## Question

A copper via is bonded to the silicon around it. A pre-anneal has left the copper with a mean grain intercept $L_0$ = 1 µm. During a later anneal the intercept grows to $L$ = 2 µm. The temperature at which the via is free of stress then shifts by $\Delta T_\mathrm{sf}$, counted from its value before this growth.

Predict the sign and size of the change in $\Delta T_\mathrm{sf}$ for each of the following changes, first by reasoning and then by calculation. Each change is made alone.

- **A.** Growth continues to $L$ = 4 µm.
- **B.** A weaker pre-anneal leaves $L_0$ = 0.5 µm.
- **C.** The silicon is replaced by a model host with an assumed expansion coefficient of 9.5 ppm/K.
- **D.** The model host has an assumed expansion coefficient of 23.5 ppm/K.

**Data.** The expansion coefficient of copper is $\alpha_\mathrm{Cu}$ = 16.5 ppm/K (compiled value at 293 K, Kaye and Laby Online). Assumed model parameters are the silicon expansion coefficient, 2.5 ppm/K, and the excess volume per unit area of grain boundary, $v$ = 0.04 nm.

**Premises.** Boundaries are randomly oriented, and $v$ is the same for all of them. Copper and host are linear elastic, expand isotropically with constant coefficients, and stay bonded without plastic flow or creep. Strains are kept to first order.

## Solution

### The result to be used

Let $S_V$ be the boundary area per unit volume. A test line meets a boundary element in proportion to $|\cos\theta|$, where $\theta$ is the angle between the line and the boundary normal. The average of $|\cos\theta|$ over all directions is $1/2$, so the line crosses $S_V/2$ boundaries per unit length. This number is also $1/L$, hence

$$S_V=\frac{2}{L}.$$

Growth from $L_0$ to $L$ therefore removes the volume fraction $2v(1/L_0-1/L)$. Random orientation makes the shrinkage isotropic, and the linear shrinkage is one third of the volume fraction:

$$\varepsilon=\frac{2v}{3}\left(\frac1{L_0}-\frac1L\right).$$

Let $T_0$ be the stress-free temperature before growth and $\alpha_\mathrm{h}$ the expansion coefficient of the host. The misfit $e$ is the free strain of the copper minus that of the host, both counted from the state at $T_0$:

$$e(T)=(\alpha_\mathrm{Cu}-\alpha_\mathrm{h})(T-T_0)-\varepsilon.$$

Both contributions are isotropic, so all components of the misfit vanish together at $e=0$, and the stress vanishes with them. This gives

$$\Delta T_\mathrm{sf}=\frac{\varepsilon}{\alpha_\mathrm{Cu}-\alpha_\mathrm{h}}.$$

For the original via, $\varepsilon$ = 1.33 × 10⁻⁵ and $\Delta T_\mathrm{sf}$ = 0.952 K. The shift is positive: the copper has shrunk, and heating restores the fit because copper expands more than silicon.

### Prediction by reasoning

**A. The shift grows by half.** Boundary area varies as $1/L$. Doubling the intercept from $L_0$ removes half of the initial area. Doubling it again removes half of the remainder, which is a quarter of the initial area. The total removed rises from $1/2$ to $3/4$ of the initial area, a factor of $3/2$. Growth without limit would remove all of it and give a factor of 2.

**B. The shift triples.** Halving $L_0$ doubles the initial boundary area, while the final area is unchanged. In units of the final area, the copper originally started with 2 and lost 1. It now starts with 4 and loses 3.

**C. The shift is positive and larger.** The copper shrinks by the same strain, but its expansion now exceeds that of the host by a smaller amount. Each kelvin of heating closes less of the misfit, so more heating is needed.

**D. The shift becomes negative.** The host now expands more than the copper. Heating would widen the misfit left by grain growth. Cooling closes it, because the host contracts more than the copper.

### Calculation

| Case | $\varepsilon$ | $\alpha_\mathrm{Cu}-\alpha_\mathrm{h}$ (ppm/K) | $\Delta T_\mathrm{sf}$ (K) | Ratio to original |
|---|---:|---:|---:|---:|
| Original | 1.33 × 10⁻⁵ | 14 | 0.952 | 1 |
| A | 2.00 × 10⁻⁵ | 14 | 1.43 | 1.50 |
| B | 4.00 × 10⁻⁵ | 14 | 2.86 | 3 |
| C | 1.33 × 10⁻⁵ | 7 | 1.90 | 2 |
| D | 1.33 × 10⁻⁵ | −7 | −1.90 | −2 |

The signs and ratios agree with the predictions. The temperatures belong to the model, since they rest on the assumed $v$ and host expansion coefficients.

The stress-free temperature follows from setting the misfit $e(T)$ to zero; the figure shows $e$ after growth for the five cases of the table, with $v$ = 0.04 nm and $\alpha_\mathrm{Cu}$ = 16.5 ppm/K held fixed. Each line crosses $e=0$ at its $\Delta T_\mathrm{sf}$. In A and B the line is lower but parallel to the original, whereas in C and D it has a different slope but meets the original at $T=T_0$.

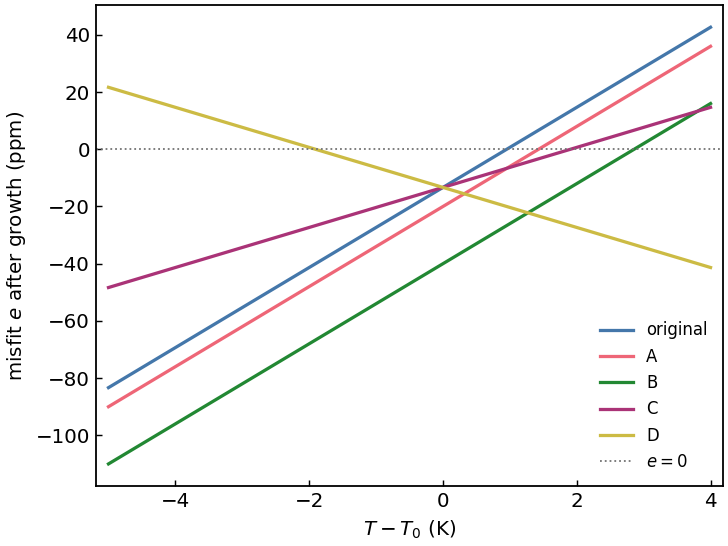

### What the shift says about stress

At a fixed temperature, grain growth changes the misfit by $-\varepsilon$, whatever the host expansion coefficient. In A and B this change is larger than in the original via. In C and D it is the same as in the original via, although $\Delta T_\mathrm{sf}$ differs. With unchanged geometry and elastic constants, the stress added by growth at a fixed temperature is therefore also the same in C and D as in the original. A larger shift in stress-free temperature implies a larger added stress when the expansion difference is held fixed, as in A and B, but not when the host expansion coefficient is what changes.